# Where is the voltage in a two-layer insulator?

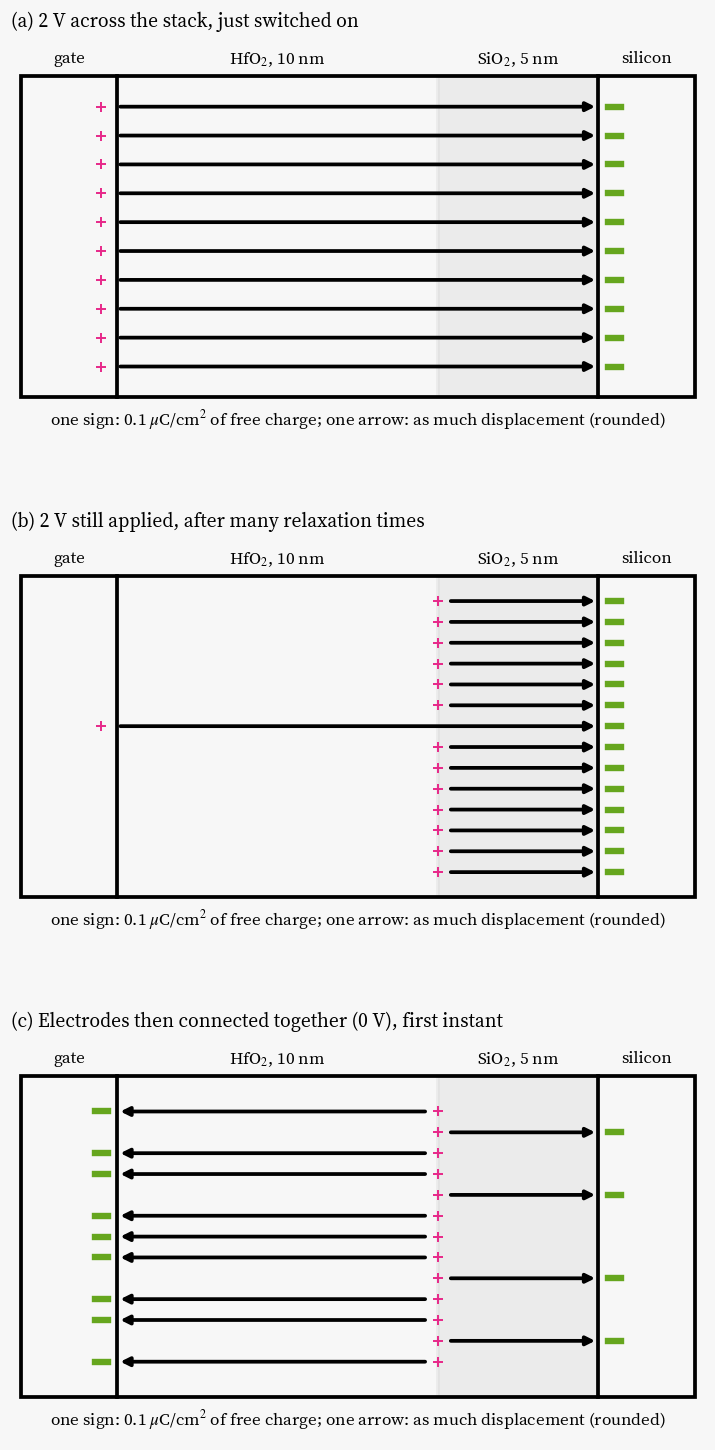

The drawing shows a model gate stack: two uniform, slightly leaky layers that obey Ohm's law, with an interface able to hold free charge. Voltages are those across the two layers alone. The relative permittivities are 20 (HfO₂) and 3.9 (SiO₂).

## Exercise

1. What voltage does one arrow represent in crossing each layer?
2. Find the voltage across each layer in all three panels, counting it positive when the arrows point towards the silicon. When can the HfO₂ share be neglected beside the SiO₂ share?
3. By what factor does the size of the HfO₂ field change between (b) and (c)?
4. The electrodes stay connected after (c), and all fields decay as $e^{-t/\tau}$. With conductivities chosen for illustration, $\tau = 241$ s. Does the decay matter within 1 s? When is the HfO₂ field down to one arrow's worth?

## Solution

**1.** One arrow is a displacement $D = 0.1\ \mu\text{C/cm}^2 = 10^{-3}\ \text{C/m}^2$. The field is $D/(\varepsilon_r\varepsilon_0)$, so a layer of thickness $d$ takes

$$U = \frac{D\,d}{\varepsilon_r\varepsilon_0},$$

which is 0.056 V in HfO₂ and 0.145 V in SiO₂.

**2.** Count the arrows inside each layer; a long arrow counts in both.

| Panel | HfO₂ | SiO₂ | Sum |
|---|---|---|---|
| (a) | +0.56 V | +1.45 V | 2.01 V |
| (b) | +0.06 V | +2.03 V | 2.09 V |
| (c) | −0.50 V | +0.58 V | 0.08 V |

The sums should be 2, 2 and 0 V. Rounding to whole arrows can shift a sum by half an arrow in each layer, about 0.1 V, which covers the differences.

The HfO₂ share is negligible only in (b), at about 3% of the SiO₂ share. In (c) the two are equal and opposite within the rounding.

**3.** The field grows from one arrow to nine, and reverses. Since the single arrow is itself rounded, the safe statement is "roughly tenfold". Taking away the applied voltage therefore puts the HfO₂ under almost as strong a field as switching it on did.

The cause sits at the boundary between the layers. Count the plus signs there in (b) and again in (c): the number is unchanged, because this charge can leave only by slow leakage. The electrodes, joined by a wire, readjust at once.

**4.** In 1 s the fields lose a fraction $1/241$, about 0.4%, which is negligible. Falling from nine arrows to one takes

$$t = \tau\ln 9 = 241\ \text{s}\times 2.20 \approx 530\ \text{s}.$$

So for seconds after the connection the reversed field is practically constant, and it takes about nine minutes to become small. Other conductivities would change these times. Real HfO₂/SiO₂ transistors under positive gate bias usually trap electrons in the HfO₂ instead, so the positive interface charge belongs to this model.